# How long a sigmoid mask pixel takes to leave the dark

Dear colleague, your grey starting mask has every pixel at transmission 0.3, with sigmoid steepness 2. You can calculate how long such a pixel needs to reach the threshold $1/2$ when the cost function pulls it steadily upwards. The same formula tells you what happens if you start from a nearly binary mask instead: the waiting time grows as the inverse of the starting transmission. I derive it twice, first from the continuous flow of the transmission and then by counting the steps of the descent.

## Conventions and result

Let $m$ be the amplitude transmission of one mask pixel, with $m=0$ opaque and $m=1$ clear. The optimiser does not move $m$ directly. It moves an unbounded parameter $\theta$, with

$$m=\frac{1}{1+\exp(-s\theta)},\qquad s>0 .$$

Let $C$ be the imaging cost to be minimised. I take $C$, $\theta$ and the flow time $t$ as dimensionless. The pull on the pixel is defined with respect to the transmission,

$$g=-\frac{\partial C}{\partial m}>0,$$

and is held constant during the climb. "Favourable" means that raising $m$ lowers $C$. Gradient flow acts on the parameter:

$$\frac{d\theta}{dt}=-\frac{\partial C}{\partial\theta}.$$

The pixel starts at $m=\varepsilon$, with $0<\varepsilon<1/2$. The time $T$ at which it reaches $m=1/2$ is

$$T=\frac{A(\varepsilon)}{s^2 g},\qquad A(\varepsilon)=\frac1\varepsilon-\frac1{1-\varepsilon}+2\ln\frac{1-\varepsilon}{\varepsilon}.$$

## First derivation: follow the transmission

Differentiate the sigmoid:

$$\frac{dm}{d\theta}=\frac{s\exp(-s\theta)}{[1+\exp(-s\theta)]^2}=s\,m(1-m).$$

This slope enters twice. It enters first when the chain rule turns the pull on $m$ into a pull on $\theta$:

$$\frac{d\theta}{dt}=-\frac{\partial C}{\partial m}\frac{dm}{d\theta}=g\,s\,m(1-m).$$

It enters again when the motion of $\theta$ is turned back into a motion of $m$:

$$\frac{dm}{dt}=\frac{dm}{d\theta}\frac{d\theta}{dt}=s^2 g\,m^2(1-m)^2 .$$

The right-hand side is positive for $0<m<1$, so $m$ rises monotonically and can serve as the integration variable. Separating the variables gives

$$s^2 g\,T=\int_\varepsilon^{1/2}\frac{dm}{m^2(1-m)^2}.$$

To do the integral, note that $1/[m(1-m)]=1/m+1/(1-m)$ and square both sides:

$$\frac{1}{m^2(1-m)^2}=\frac1{m^2}+\frac1{(1-m)^2}+\frac{2}{m(1-m)} .$$

Apply the same decomposition to the last term:

$$\frac{2}{m(1-m)}=\frac2m+\frac2{1-m}.$$

Each piece now integrates by inspection, and an antiderivative is

$$P(m)=-\frac1m+\frac1{1-m}+2\ln\frac{m}{1-m}.$$

At the upper limit the first two terms cancel and the logarithm is zero, so $P(1/2)=0$. Therefore

$$s^2 g\,T=-P(\varepsilon)=\frac1\varepsilon-\frac1{1-\varepsilon}+2\ln\frac{1-\varepsilon}{\varepsilon},$$

which is $A(\varepsilon)$. Division by $s^2g$ gives the stated time.

The origin of the stall is visible in the speed. Close to $m=0$ it is proportional to $m^2$, because the sigmoid slope acts twice. If $m(1-m)$ appeared to the first power, the integral would be $\ln[(1-\varepsilon)/\varepsilon]$, and the wait would grow logarithmically as $\varepsilon\to0$.

## Second derivation: count the descent steps

Now start from the iteration, without solving a differential equation. With a fixed step size $\eta>0$, plain gradient descent reads

$$\theta_{k+1}=\theta_k+\eta\,g\,s\,m_k(1-m_k).$$

Define $u=s\theta$ and $h=\eta s^2 g$. From the sigmoid,

$$\frac{1}{m(1-m)}=[1+\exp(-u)][1+\exp(u)]=2+2\cosh u .$$

Hence the increment $\delta_k=u_{k+1}-u_k$ is

$$\delta_k=\frac{h}{2+2\cosh u_k}.$$

The start is $u_0=-L$, where $L=\ln[(1-\varepsilon)/\varepsilon]$, and the threshold $m=1/2$ is $u=0$.

**A progress meter.** The increments $\delta_k$ are unequal. I look for a function of $u$ that grows by nearly $h$ at every step, and choose

$$\Phi(u)=2u+2\sinh u,\qquad \Phi'(u)=2+2\cosh u,\qquad \Phi''(u)=2\sinh u .$$

By construction $\Phi'(u_k)\,\delta_k=h$. Taylor's theorem with remainder gives, for some $\xi$ between $u_k$ and $u_{k+1}$,

$$\Phi(u_{k+1})-\Phi(u_k)=h+\tfrac12\Phi''(\xi)\,\delta_k^2=h-d_k .$$

Consider a step that ends below the threshold. Then $\xi<0$, so $\Phi''(\xi)<0$ and the deficit $d_k$ is positive. Moreover $|\xi|\le|u_k|$, so

$$|\Phi''(\xi)|\le 2\sinh|u_k|<\Phi'(u_k).$$

This bounds the deficit:

$$0<d_k<\tfrac12\Phi'(u_k)\,\delta_k^2=\tfrac12 h\,\delta_k .$$

**Adding up the steps.** Let $N$ be the first step number with $u_N\ge0$. The first $N-1$ steps all end below the threshold, and their increments add up to less than $L$. Their total deficit $D$ therefore satisfies $0\le D\le hL/2$.

What remains before the last step is $r=\Phi(0)-\Phi(u_{N-1})>0$. On $u\le0$ the function $\Phi$ is concave, so it lies below its tangent at $u_{N-1}$:

$$r\le\Phi'(u_{N-1})\,|u_{N-1}|\le\Phi'(u_{N-1})\,\delta_{N-1}=h .$$

The second inequality holds because the last step reaches or passes zero. The total climb of the meter is

$$\Phi(0)-\Phi(-L)=(N-1)h-D+r .$$

Its left-hand side is $2L+2\sinh L$. Insert $\exp(L)=(1-\varepsilon)/\varepsilon$:

$$2\sinh L=\frac{1-\varepsilon}{\varepsilon}-\frac{\varepsilon}{1-\varepsilon}=\frac1\varepsilon-\frac1{1-\varepsilon}.$$

The climb is thus $A(\varepsilon)$ again. Rearranged, the sum reads $Nh=A+D+(h-r)$, and the bounds on $D$ and $r$ give

$$\frac{A}{h}\le N<\frac{A}{h}+1+\frac L2 .$$

**Passing to the flow.** Multiply by $\eta$ and use $h=\eta s^2g$:

$$\frac{A}{s^2g}\le N\eta<\frac{A}{s^2g}+\eta\left(1+\frac L2\right).$$

As $\eta\to0$ at fixed $\varepsilon$, $s$ and $g$, the elapsed time $N\eta$ tends to $A/(s^2g)$. The iteration is the explicit Euler scheme for the gradient flow. The velocity is a smooth function of $\theta$ with a bounded derivative, so the iterates converge to the flow on every finite time interval. The flow crosses $u=0$ with the positive speed $s^2g/4$, so the crossing times converge as well. Their limit is $T$, in agreement with the first derivation.

## What each route assumes

Both routes use the sigmoid, the constant pull $g$ defined with respect to $m$, and a start in $0<\varepsilon<1/2$. The other pixels may move meanwhile, provided that $g$ for this pixel stays constant. If you instead held the pull on $\theta$ constant at a value $g_\theta$, the parameter would travel from $-L/s$ to zero at uniform speed, and the time would be $L/(s g_\theta)$.

**The first route** assumes continuous time and a speed that does not vanish on the way. It extends directly to a positive pull $g(t)$ that varies in time, since separation then gives

$$s^2\int_0^T g(t)\,dt=A(\varepsilon).$$

If you know that $g_{\min}\le g(t)\le g_{\max}$, with $g_{\min}>0$, it follows that

$$\frac{A}{s^2g_{\max}}\le T\le\frac{A}{s^2g_{\min}} .$$

**The second route** assumes plain gradient descent with a fixed step size, without momentum or rescaling of the gradient. Its bounds on $N$ hold for any positive $\eta$. The small-step limit and the convergence of the Euler scheme enter when the step count is converted into the flow time.

## Your grey mask in numbers

For $\varepsilon=$ 0.3 the formula gives $A=$ 3.599. With $s=$ 2 the product $gT$ is 0.900. To obtain a time, take a model pixel with an assumed pull $g=$ 0.5. Its flow time to the threshold is $T=$ 1.80.

For the iteration, take an assumed step size $\eta=$ 0.25, so that $h=$ 0.500. The bounds place $N$ between 7.20 and 8.62, which leaves one whole number, $N=$ 8. Running the update rule itself gives the following.

| Step $k$ | $\theta_k$ | $m_k$ |
|---:|---:|---:|
| 0 | −0.424 | 0.300 |
| 4 | −0.201 | 0.401 |
| 7 | −0.0180 | 0.491 |
| 8 | 0.0444 | 0.522 |

The threshold is passed during the last step listed, as the bounds require.

## Starting closer to binary

As $\varepsilon\to0$, the term $1/\varepsilon$ outgrows the logarithm, so

$$\varepsilon A(\varepsilon)\to1,\qquad T\sim\frac{1}{s^2g\,\varepsilon}.$$

This is the stall. The next table keeps $s$ and the assumed $g$ unchanged and varies the starting transmission.

| $\varepsilon$ | $A(\varepsilon)$ | $\varepsilon A(\varepsilon)$ | $T$ |
|---:|---:|---:|---:|
| 0.3 | 3.599 | 1.080 | 1.80 |
| 0.1 | 13.28 | 1.328 | 6.64 |
| 0.01 | 108.2 | 1.082 | 54.1 |
| 0.001 | 1013 | 1.013 | 506 |

Read the third column with care. Its first entry is near 1, yet the second is larger, and the later ones fall back towards 1. The closeness at your grey start is therefore a crossing of two trends and no sign that the limit has been reached. At $\varepsilon=1/2$ the product is zero, because there is no distance left to travel.

The passage to the limit $\varepsilon\to0$ is drawn here as the flow time $T$ against the starting transmission, for the full formula and for $1/(s^2g\varepsilon)$, with $s=$ 2 and the assumed $g=$ 0.5 held fixed. Towards a binary start the full curve settles onto the straight line of the limit, which is the stall. At larger $\varepsilon$ it first runs above that line, then crosses it near your grey start and drops away as the start approaches the threshold.

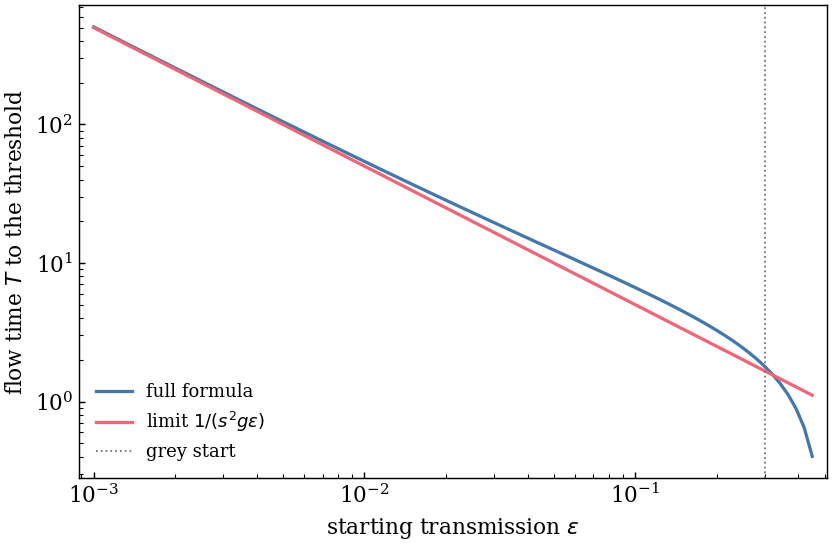

The limit also tells you where the time goes. The time to double the transmission from $\varepsilon$ to $2\varepsilon$ is $[A(\varepsilon)-A(2\varepsilon)]/(s^2g)$, and

$$\varepsilon\,[A(\varepsilon)-A(2\varepsilon)]\to1-\tfrac12=\tfrac12 .$$

In the limit of a binary start, half of the whole wait is spent on the first doubling. A nearly clear pixel that should become dark behaves in the same way. Replacing $m$ by $1-m$ and reversing the pull leaves the equation of motion unchanged, so a pixel at $1-\varepsilon$ needs the same time $T$ to come down to $1/2$.

## Choosing the steepness

The factor $1/s^2$ suggests that a steeper sigmoid is faster. That holds at fixed $\varepsilon$. If you keep the stored parameter $\theta_0<0$ and change $s$, the starting transmission changes too. Put $x=s|\theta_0|$, which equals $L$. The form of $A$ found in the second derivation gives

$$T=\frac{\theta_0^2}{g}\,\frac{2x+2\sinh x}{x^2}.$$

Differentiate the last fraction and use $\cosh x-1=\sinh x\,\tanh(x/2)$:

$$\frac{d}{dx}\,\frac{2x+2\sinh x}{x^2}=\frac{2\sinh x}{x^3}\left[x\tanh\frac x2-2\right].$$

The function $x\tanh(x/2)$ rises from zero without bound, so the bracket changes sign once, from negative to positive. The flow time has its minimum at the root, $x=$ 2.399, which corresponds to a starting transmission of 0.0832.

Your grey start has $\theta_0=$ −0.424. With this parameter and the pull $g$ held fixed, the fastest steepness is $s=$ 5.66, and the model's flow time drops from 1.80 to 0.980. Beyond that steepness the growth of $2x+2\sinh x$ outweighs the factor $1/x^2$, and the flow time rises again.